Student: Low-spin Ni³⁺ in LiNiO₂ has one electron in the e_g pair. The Jahn-Teller theorem says that the octahedron distorts, but it names no direction. Why should two bonds get longer rather than shorter?

Lecturer: Linear coupling with harmonic bonds leaves that open. The cubic term of the bond potential decides it. We need a definite model first.

1. One NiO₆ octahedron, regular before distortion. Ni stays at the origin and each oxygen moves along its own axis.
2. The two oxygens on an axis move outward equally, by d_x, d_y or d_z. The mean bond length is held fixed, so d_x + d_y + d_z = 0.
3. The elastic energy is a sum over six bonds of v(d) = ½k d² + k₃d³.
4. The configuration is t₂g⁶ e_g¹. Each oxygen raises the e_g orbital pointing at it by an energy that falls linearly with bond length, with slope −g and g > 0.
5. The nuclei are static, and spin-orbit coupling and coupling to neighbouring octahedra are left out.

Student: Three displacements with one constraint leave two coordinates. Which ones?

Lecturer: Take

Q_θ = (2d_z − d_x − d_y)/√3 = ρ cos φ
Q_ε = d_x − d_y = ρ sin φ

with ρ ≥ 0. Solving these together with the constraint gives

d_u = (ρ/√3) cos(φ − φ_u), with φ_z = 0, φ_x = 2π/3, φ_y = −2π/3.

At φ = 0 the z bonds lengthen by ρ/√3 and the other four shorten by half as much. At φ = π all signs are reversed. So φ = 0 is elongation along z and φ = π is compression along z.

Student: Perhaps the electron already prefers one of them. An elongated octahedron puts it in 3z² − r², a compressed one in x² − y².

Lecturer: The orbitals differ, so let us compute the energies. Use the basis |θ⟩ = 3z² − r², |ε⟩ = x² − y², both normalized. The orbitals pointing along the three axes are

|z⟩ = |θ⟩
|x⟩ = −½|θ⟩ + (√3/2)|ε⟩
|y⟩ = −½|θ⟩ − (√3/2)|ε⟩.

With the Pauli matrices σ_z and σ_x in this basis, their projectors are

|u⟩⟨u| = ½[1 + cos φ_u σ_z − sin φ_u σ_x].

By premise 4, with two oxygens per axis, the part of the electronic energy that depends on the distortion is

H = −2 Σ_u g d_u |u⟩⟨u|.

Insert d_u. The three sums needed are

Σ_u cos(φ − φ_u) = 0
Σ_u cos(φ − φ_u) cos φ_u = (3/2) cos φ
Σ_u cos(φ − φ_u) sin φ_u = (3/2) sin φ.

Hence

H = −Fρ (cos φ σ_z − sin φ σ_x), F = (√3/2) g.

The matrix in brackets has trace zero and its square is the unit matrix, so its eigenvalues are +1 and −1. The electronic energies are −Fρ and +Fρ, for every φ.

Student: So the orbital turns with φ, while its energy depends on ρ alone?

Lecturer: Yes. The lower state is cos(φ/2)|θ⟩ − sin(φ/2)|ε⟩. It is 3z² − r² at φ = 0 and, up to sign, x² − y² at φ = π. Both have energy −Fρ.

The filled t₂g shell does not change this. It is totally symmetric, so it has no linear coupling to the e_g distortions.

Student: Then the harmonic bonds must choose.

Lecturer: Their energy is ½k times the sum of d² over six bonds. Since Σ_u cos²(φ − φ_u) = 3/2,

2 Σ_u d_u² = 2(ρ²/3)(3/2) = ρ².

The elastic energy is therefore ½Kρ² with K = k, again independent of φ. The lower sheet to this order is

E₀(ρ) = ½Kρ² − Fρ.

It has a circular trough at ρ₀ = F/K, with depth E_JT = ½F²/K below the undistorted octahedron. Elongation and compression are degenerate.

Student: And the cubic term breaks the tie. But a sum of cubes over six bonds might cancel, since some bonds stretch while others shrink.

Lecturer: Test it at φ = 0. Let four bonds shorten by w and two lengthen by 2w. The cubes add to

2(2w)³ − 4w³ = 12w³,

which is not zero. For the compressed shape the sum is −12w³. Cubing gives extra weight to the two bonds that change most.

For general φ use cos³α = (3 cos α + cos 3α)/4 with α = φ − φ_u. The terms 3 cos α sum to zero over the three axes. Each cos 3α equals cos 3φ, because 3φ_u is a multiple of 2π. So Σ_u cos³(φ − φ_u) = ¾ cos 3φ, and

2 Σ_u d_u³ = 2 [ρ³/(3√3)] (¾ cos 3φ) = ρ³ cos 3φ/(2√3).

Multiplication by k₃ gives the cubic invariant:

A₃ρ³ cos 3φ, A₃ = k₃/(2√3).

At φ = 0, ρ = 2√3 w, and the formula returns 12w³ for the sum of cubes, as it should.

Student: The preference now hangs on the sign of k₃. Why is it negative?

Lecturer: That is a property of the bond potential, so I add a premise: the bond is a Morse bond with its minimum at the reference length,

v(d) = D(1 − e^(−ad))², D > 0, a > 0.

Expanding the exponential,

1 − e^(−ad) = ad − a²d²/2 + a³d³/6 − …

and squaring,

v(d) = D[a²d² − a³d³ + (7/12)a⁴d⁴ − …].

Thus ½k = Da² and k₃ = −Da³ < 0. Stretching costs less than an equal shortening at cubic order. With k₃ < 0 we have A₃ < 0, and the lower sheet is

E(ρ,φ) = ½Kρ² − Fρ + A₃ρ³ cos 3φ.

Hold ρ at ρ₀. Then

E(ρ₀,φ) = −E_JT − β cos 3φ, β = −A₃ρ₀³ > 0.

The energy is lowest at φ = 0, 2π/3 and −2π/3, which are elongations along z, x and y. It is highest along the trough at φ = π, π/3 and −π/3, which are compressions along z, y and x. The difference is 2β.

Student: You froze ρ. The elongated octahedron could relax outward and the compressed one inward. That might alter the barrier, or even turn the compressed points into minima.

Lecturer: Let ρ relax. Set x = ρ/ρ₀ and b = β/E_JT. Since ½Kρ₀² = E_JT and Fρ₀ = 2E_JT,

E/E_JT = x² − 2x − b x³ cos 3φ.

Stationarity in φ requires sin 3φ = 0 for x > 0, so c = cos 3φ is +1 or −1. Stationarity in x then requires

2(x − 1) = 3bc x².

The root that goes to x = 1 as b goes to 0 is

x_c = 2/[1 + √(1 − 6bc)],

and for b < 1/6 it is real for both signs of c. At these points the mixed second derivative vanishes, because it is proportional to sin 3φ. The other two, in units of E_JT, are

∂²E/∂x² = 2 − 6bc x_c = 2√(1 − 6bc) > 0
∂²E/∂φ² = 9bc x_c³.

For c = +1 both are positive: three elongated local minima. For c = −1 the angular one is negative: three compressed saddle points. Relaxation does not turn the saddles into minima.

Student: And the height?

Lecturer: Write t = bc and let e(t) be the stationary value of x² − 2x − t x³. Because x is stationary, de/dt = −x³. Iterating x = 1 + (3/2)t x² gives

x = 1 + (3/2)t + (9/2)t² + …
x³ = 1 + (9/2)t + (9/2)²t² + …

With e(0) = −1, integration yields

e(t) = −1 − t − (9/4)t² − 3(3/2)²t³ − …

The quadratic term lowers minima and saddles equally, so it cancels in the difference:

E_saddle − E_min = E_JT[e(−b) − e(b)] = 2β[1 + 3(3/2)²b² + …].

The frozen-radius barrier 2β has no correction of first relative order in b on this cubic surface.

Student: One more objection. The Morse series does not stop at d³. Could the quartic term favour compression?

Lecturer: It has no angular preference of its own. Since Σ_u cos⁴(φ − φ_u) = 9/8,

2 Σ_u d_u⁴ = 2(ρ⁴/9)(9/8) = ρ⁴/4,

independent of φ. It does shift the radius, which changes the size of the cubic term. We can include that shift, and all higher terms, by using the whole Morse function in the numerical case.

Student: Then give me numbers for the Ni³⁺ octahedron.

Lecturer: These are assumed parameters of a model NiO₆ octahedron, so the results belong to the model: D = 1.5 eV, a = 1.6 Å⁻¹ and g = 1.7 eV/Å. The steps are:

K = k = 7.68 eV/Å²
F = (√3/2)g = 1.47 eV/Å
ρ₀ = F/K = 0.192 Å
E_JT = ½F²/K = 141 meV
A₃ = −Da³/(2√3) = −1.77 eV/Å³
β = −A₃ρ₀³ = 12.5 meV
2β = 25.0 meV

The ratio b = 0.0885 is below 1/6, so the minima and saddles of the cubic surface exist as derived.

Student: What do relaxation and the full Morse function do to 2β?

Lecturer: With ρ relaxed on the cubic surface, the barrier is 26.5 meV. For the full function, minimize the six Morse energies minus Fρ over ρ, once at φ = 0 and once at φ = π. The compressed shape then lies 24.5 meV above the elongated one, within a twentieth of 2β.

The energy E of the lower sheet is plotted against φ/π for the cubic surface, once with ρ held at ρ₀ and once with ρ relaxed at each φ, for D = 1.5 eV, a = 1.6 Å⁻¹ and g = 1.7 eV/Å. The level line of the harmonic bonds gives way to three equal minima at the elongations, φ = 0 and ±2π/3, separated by maxima at the compressions. Relaxation lowers both the minima and the maxima, so the barrier changes little.

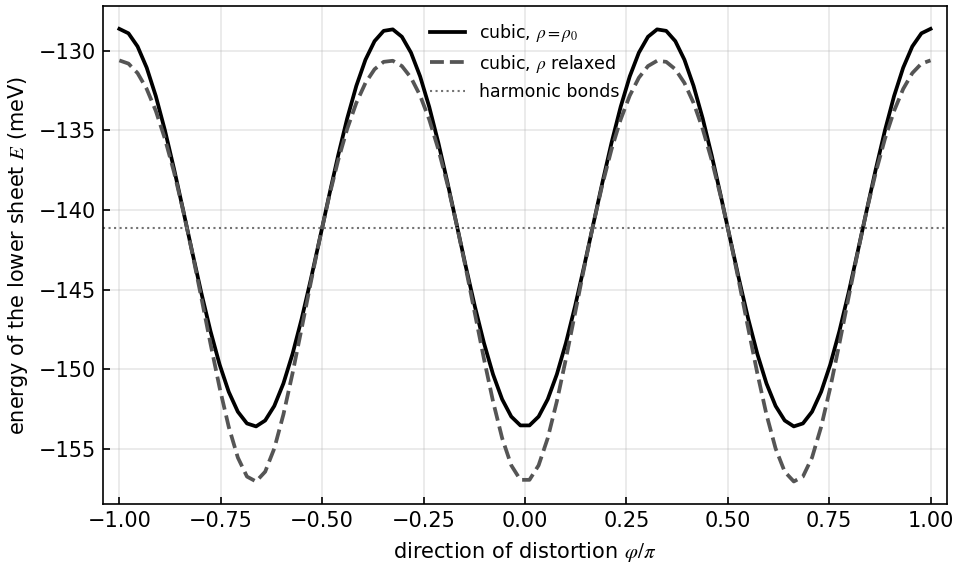

At the elongated point of the full Morse model, two Ni–O bonds are longer than the reference by 0.126 Å and four are shorter by 0.0628 Å.

Student: So the electron drives the distortion, and the softer stretching side of the bonds selects two long and four short.

Lecturer: Under these premises, yes: A₃ = k₃/(2√3) is negative, the trough is warped by −β cos 3φ, and the compressed saddles lie 2β above the three elongated minima to leading order in b.